# Margin comments on the explicit convective surface node

**The statement under comment.** A slab is divided into cells of width $\Delta x$, and the node on its convective face owns a half cell. With

$$
\mathrm{Fo}=\frac{a\,\Delta t}{\Delta x^{2}},\qquad \mathrm{Bi}=\frac{h\,\Delta x}{k},\qquad a=\frac{k}{\rho c},
$$

the explicit update of the surface node has nonnegative coefficients if and only if

$$
\mathrm{Fo}\,(1+\mathrm{Bi})\le \tfrac12 . \tag{1}
$$

For $\mathrm{Bi}>0$ this is stricter than the interior condition $\mathrm{Fo}\le\tfrac12$.

**Premises.**

- Heat flows in one dimension through $0\le x\le L$. The conductivity $k$, density $\rho$ and specific heat $c$ are positive constants, and there is no heat source.
- At $x=0$ the slab receives the flux $h(T_\infty-T)$ from the ambient, with constant $h\ge 0$ and constant $T_\infty$.
- At $x=L$ the temperature has a prescribed constant value $T_L$.
- The nodes are $x_i=i\,\Delta x$ for $i=0,\dots,N$, with $\Delta x=L/N$ and $N\ge2$. The nodal temperature stands for the mean temperature of its cell, and the flux between neighbours is $k$ times their temperature difference over $\Delta x$.
- All fluxes during a step $\Delta t>0$ are evaluated at its start. The superscript $n$ counts steps.

Both $\mathrm{Fo}$ and $\mathrm{Bi}$ are built with the cell width $\Delta x$, not with the thickness $L$.

## Comment 1. On "write the energy balance of the half cell"

The surface cell is $0\le x\le \Delta x/2$. Integrating $\rho c\,\partial_t T=k\,\partial_x^2T$ over it gives, per unit area,

$$
\rho c\,\frac{d}{dt}\int_0^{\Delta x/2}T\,dx
= k\,\partial_xT\big|_{\Delta x/2}-k\,\partial_xT\big|_{0}.
$$

The last term, with its minus sign, is the flux in the $+x$ direction at the face, which is the flux entering the solid. By the second premise it equals $h(T_\infty-T_0)$. The first term on the right is the flux entering from the neighbouring cell, represented by $k(T_1-T_0)/\Delta x$. The integral is represented by $T_0\,\Delta x/2$. With the time derivative replaced by a forward difference,

$$
\rho c\,\frac{\Delta x}{2}\,\frac{T_0^{n+1}-T_0^n}{\Delta t}
= h\,(T_\infty-T_0^n)+\frac{k}{\Delta x}\,(T_1^n-T_0^n). \tag{2}
$$

The half belongs to the stored heat. The conduction path from node 0 to node 1 has the full length $\Delta x$, so no half appears there.

## Comment 2. On "in dimensionless form"

Multiply (2) by $2\Delta t/(\rho c\,\Delta x)$. The two factors on the right become

$$
\frac{2\Delta t}{\rho c\,\Delta x}\,\frac{k}{\Delta x}=2\,\mathrm{Fo},
\qquad
\frac{2\Delta t}{\rho c\,\Delta x}\,h
=2\,\frac{k\,\Delta t}{\rho c\,\Delta x^2}\,\frac{h\,\Delta x}{k}
=2\,\mathrm{Fo}\,\mathrm{Bi}.
$$

Collecting the terms in $T_0^n$ gives

$$
T_0^{n+1}=\bigl[1-2\,\mathrm{Fo}(1+\mathrm{Bi})\bigr]T_0^n
+2\,\mathrm{Fo}\,T_1^n+2\,\mathrm{Fo}\,\mathrm{Bi}\,T_\infty . \tag{3}
$$

An interior cell stores heat over the full width $\Delta x$ and exchanges it with two neighbours. The same steps give

$$
T_i^{n+1}=(1-2\,\mathrm{Fo})\,T_i^n+\mathrm{Fo}\,(T_{i-1}^n+T_{i+1}^n),
\qquad 1\le i\le N-1. \tag{4}
$$

## Comment 3. On "hence the condition"

In (3) the coefficients of $T_1^n$ and $T_\infty$ are nonnegative because $\mathrm{Fo}>0$ and $\mathrm{Bi}\ge0$. The sign of the first coefficient remains, and

$$
1-2\,\mathrm{Fo}(1+\mathrm{Bi})\ge0
\iff \mathrm{Fo}(1+\mathrm{Bi})\le\tfrac12 .
$$

This is (1). In (4) the same reasoning gives $\mathrm{Fo}\le\tfrac12$. Since $1+\mathrm{Bi}\ge1$, condition (1) implies the interior one. All coefficients of the scheme are therefore nonnegative if and only if (1) holds. The two conditions coincide for $\mathrm{Bi}=0$, the insulated face.

## Comment 4. On "the surface node is more restrictive"

The half cell may seem to be the cause, since half the heat capacity should respond twice as fast. Consider a node with heat capacity $C$ per unit area, linked to its surroundings by conductances $G_j$ per unit area. Its explicit update multiplies its own old temperature by $1-\Delta t\sum_jG_j/C$. This is nonnegative if and only if

$$
\Delta t\le\frac{C}{\sum_jG_j}.
$$

| Node | $C$ | $\sum_j G_j$ | Largest $\Delta t$ |
|---|---|---|---|
| interior | $\rho c\,\Delta x$ | $2k/\Delta x$ | $\Delta x^2/(2a)$ |
| surface | $\rho c\,\Delta x/2$ | $k/\Delta x+h$ | $\Delta x^2/[2a(1+\mathrm{Bi})]$ |

The surface node has half the capacity, but it also has one conduction link instead of two. These halves cancel. What remains is the convective link $h$, and it alone produces the factor $1+\mathrm{Bi}$.

## Comment 5. On "nonnegative coefficients ensure stability"

Two facts are needed: the coefficients are nonnegative, and they sum to one. For (3) the sum is

$$
1-2\,\mathrm{Fo}(1+\mathrm{Bi})+2\,\mathrm{Fo}+2\,\mathrm{Fo}\,\mathrm{Bi}=1,
$$

and for (4) it is $1-2\,\mathrm{Fo}+2\,\mathrm{Fo}=1$. Under (1) each new temperature is thus a weighted mean of old temperatures and $T_\infty$.

**Bounds.** Let $m$ and $M$ be the smallest and largest among the initial nodal temperatures, $T_\infty$ and $T_L$. If all nodal temperatures at step $n$ lie in $[m,M]$, so do their weighted means at step $n+1$. By induction they lie there at every step.

**Perturbations.** Let two solutions share $T_\infty$ and $T_L$ but start from different temperatures, and let $e_i^n$ be their difference. The ambient term cancels, and $e_N^n=0$. Put $E^n=\max_i|e_i^n|$. Then (3) and (4) give

$$
|e_0^{n+1}|\le(1-2\,\mathrm{Fo}\,\mathrm{Bi})\,E^n\le E^n,
\qquad |e_i^{n+1}|\le E^n .
$$

Hence $E^{n+1}\le E^n$. This is stability in the maximum norm, with a bound that does not depend on $N$ or on the number of steps.

## Comment 6. On "the condition is required"

The bounds of Comment 5 fail as soon as (1) is violated, and one profile proves it. Set $T_\infty=T_L$, put nodes $1,\dots,N$ at that temperature, and let node 0 be warmer by $\Theta>0$. Equation (3) gives

$$
T_0^{1}-T_\infty=\bigl[1-2\,\mathrm{Fo}(1+\mathrm{Bi})\bigr]\Theta . \tag{5}
$$

If $\mathrm{Fo}(1+\mathrm{Bi})>\tfrac12$, the right side is negative. The surface node has then cooled below every temperature in the problem. Condition (1) is therefore necessary and sufficient for the scheme to respect the bounds $m$ and $M$ for all initial profiles.

At the interior limit $\mathrm{Fo}=\tfrac12$ the bracket in (5) equals $-\mathrm{Bi}$. The undershoot after one step is then $\mathrm{Bi}\,\Theta$.

## Comment 7. On the name "stability limit"

Necessary for the bounds does not mean necessary for stability. A perturbation may change sign from step to step and still die out. The eigenvalues of the scheme decide this.

**The eigenvalue problem.** For $\mathbf e=(e_0,\dots,e_{N-1})^{\mathsf T}$ the update is $\mathbf e^{n+1}=(I-\mathrm{Fo}\,A)\,\mathbf e^n$, where

$$
(A\mathbf e)_0=2(1+\mathrm{Bi})e_0-2e_1,\qquad
(A\mathbf e)_i=-e_{i-1}+2e_i-e_{i+1},\quad e_N=0 .
$$

Let $D=\mathrm{diag}(\tfrac12,1,\dots,1)$, the cell widths in units of $\Delta x$. Then $S=DA$ is symmetric, and

$$
\mathbf e^{\mathsf T}S\,\mathbf e=\mathrm{Bi}\,e_0^2+\sum_{i=0}^{N-1}(e_i-e_{i+1})^2 .
$$

This vanishes only if all differences vanish, and then $e_N=0$ makes every $e_i$ zero. So $S$ is positive definite. Since $A=D^{-1}S$ is similar to the symmetric matrix $D^{-1/2}SD^{-1/2}$, its eigenvalues $\lambda$ are real and positive, and its eigenvectors form a basis orthogonal in the inner product $\mathbf u^{\mathsf T}D\mathbf v$.

Each eigenvector is multiplied by $1-\mathrm{Fo}\,\lambda$ per step. The norm $(\mathbf e^{\mathsf T}D\mathbf e)^{1/2}$ never grows if and only if $|1-\mathrm{Fo}\,\lambda|\le1$ for all $\lambda$, which means

$$
\mathrm{Fo}\,\lambda_{\max}\le2 . \tag{6}
$$

If (6) is violated, the eigenvector of $\lambda_{\max}$ grows geometrically.

**A bound on $\lambda_{\max}$.** Take weights $w_i=r^i$ with $0<r\le1$. For an eigenvector $\mathbf u$ let $j$ be an index at which $|u_i|/w_i$ is largest. Row $j$ of $A\mathbf u=\lambda\mathbf u$, with $|u_i|\le w_i|u_j|/w_j$, gives

$$
\lambda\le\frac{1}{w_j}\sum_i|A_{ji}|\,w_i .
$$

The right side is $2(1+\mathrm{Bi})+2r$ for $j=0$ and $2+r+1/r$ for $1\le j\le N-2$. For $j=N-1$ it is $2+1/r$, which is smaller than the interior value. Choose $r$ so that the first two agree:

$$
r^2+2\,\mathrm{Bi}\,r-1=0
\quad\Rightarrow\quad
r=\sqrt{1+\mathrm{Bi}^2}-\mathrm{Bi},\qquad
\frac1r=\sqrt{1+\mathrm{Bi}^2}+\mathrm{Bi}.
$$

Both expressions then equal $2+2\sqrt{1+\mathrm{Bi}^2}$. This bounds $\lambda_{\max}$ for every $N$, and (6) is satisfied if

$$
\mathrm{Fo}\le\frac{1}{1+\sqrt{1+\mathrm{Bi}^2}} . \tag{7}
$$

**Sharpness.** Remove the far face and let the grid extend over all $i\ge0$. For $\mathrm{Bi}>0$ we have $r<1$, and the perturbation $e_i=(-r)^i$ decays into the solid. Inserting it into both rows of $A$ returns it multiplied by $2+2\sqrt{1+\mathrm{Bi}^2}$. If (7) is violated, its factor per step is below $-1$ and it grows. On this unbounded grid (7) is thus a necessary condition.

**Comparison.** The ratio of the limit (7) to the limit (1) is

$$
\frac{2(1+\mathrm{Bi})}{1+\sqrt{1+\mathrm{Bi}^2}} .
$$

For $\mathrm{Bi}>0$ it exceeds 1, because $\sqrt{1+\mathrm{Bi}^2}<1+\mathrm{Bi}$. It stays below 2, because $\mathrm{Bi}<\sqrt{1+\mathrm{Bi}^2}$. Between the two limits the scheme is stable but can violate the temperature bounds. Condition (1) is therefore a sufficient condition for stability and the sharp condition for a nonnegative update.

The two limits start together at the interior value $\mathrm{Fo}=\tfrac12$ for $\mathrm{Bi}=0$ and then separate, leaving a band in which the scheme is stable although its update has a negative coefficient. At $\mathrm{Bi}=1$ this band reaches from $\mathrm{Fo}=\tfrac14$ to 0.414. Plotted is the largest $\mathrm{Fo}$ permitted by (1) and by (7) as a function of $\mathrm{Bi}$; neither limit contains a further parameter.

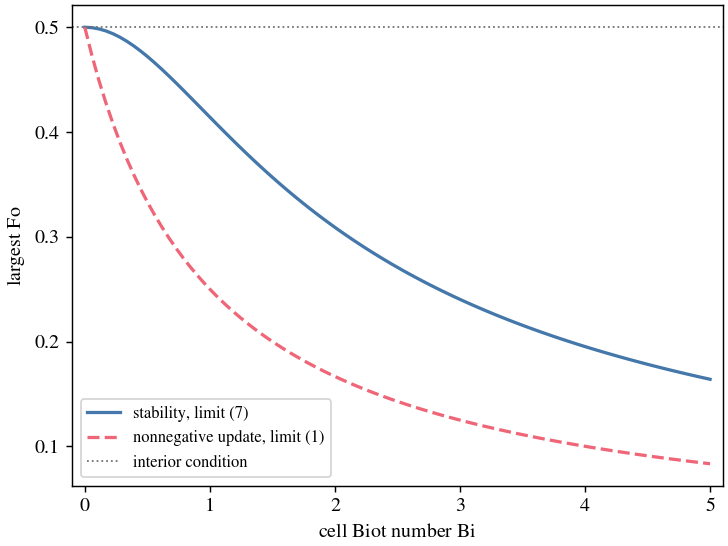

## Comment 8. On "refine the mesh"

Refinement changes both numbers in (1), because $\mathrm{Bi}$ contains $\Delta x$. Solved for the time step, the condition reads

$$
\Delta t\le\frac{\Delta x^2}{2a\,(1+h\Delta x/k)}
=\frac{\rho c\,\Delta x^2}{2\,(k+h\,\Delta x)} . \tag{8}
$$

For $h\Delta x\ll k$ the right side approaches $\Delta x^2/(2a)$, and the surface penalty disappears. For $h\Delta x\gg k$ it approaches $\rho c\,\Delta x/(2h)$, the time constant of the half cell against the ambient. The permitted step thus scales as $\Delta x^2$ on fine meshes and as $\Delta x$ on coarse ones. The step is half the interior limit when $\mathrm{Bi}=1$, that is, when $h=k/\Delta x$.

## Comment 9. On "take $h$ constant"

In natural convection $h$ may depend on the surface temperature. Suppose that each step uses a value $h^n$ with $0\le h^n\le h_{\max}$, computed from $T_0^n$. Equation (3) then holds with $\mathrm{Bi}^n=h^n\Delta x/k$, and its coefficients still sum to one. If

$$
\mathrm{Fo}\left(1+\frac{h_{\max}\Delta x}{k}\right)\le\tfrac12,
$$

they are nonnegative at every step, and the bounds $m$ and $M$ survive unchanged.

The perturbation argument does not carry over in the same way. Two solutions with different surface temperatures use different $h^n$, so the ambient terms no longer cancel in their difference. If $h^n$ is instead a prescribed sequence, common to both solutions, they do cancel and $E^{n+1}\le E^n$ holds again.

## Comment 10. A moulded epoxy package in natural convection

Model the moulded body as a slab of thickness 4 mm with 8 cell widths across it, so $\Delta x=$ 0.500 mm. The following parameters are assumed: $k=$ 0.8 W/(m K), $\rho=$ 1900 kg/m³, $c=$ 1000 J/(kg K), and a constant $h=$ 10 W/(m² K) for natural convection. They give

$$
a=0.421\ \mathrm{mm^2/s},\qquad \mathrm{Bi}=0.00625.
$$

| Condition | Largest $\Delta t$ |
|---|---|
| interior nodes, $\mathrm{Fo}\le\tfrac12$ | 0.2969 s |
| surface node, $\mathrm{Fo}(1+\mathrm{Bi})\le\tfrac12$ | 0.2950 s |

The surface condition shortens the step by the fraction $\mathrm{Bi}/(1+\mathrm{Bi})$, which is 0.621 %. With this mesh, halving the step would take $h=k/\Delta x=$ 1600 W/(m² K).

Now run the model at the interior limit, $\mathrm{Fo}=\tfrac12$, with the profile of Comment 6 and a surface node 60 K above ambient. By (5), after one step that node lies 0.375 K below ambient, although nothing in the model is colder than ambient. The matrix $A$ of this slab has $\lambda_{\max}=$ 3.963, so by (6) the scheme is stable up to $\mathrm{Fo}=$ 0.5046. The run is therefore stable and still breaks the temperature bounds. With the step of the surface condition the bracket in (5) is zero, and the node lands at ambient temperature without undershoot.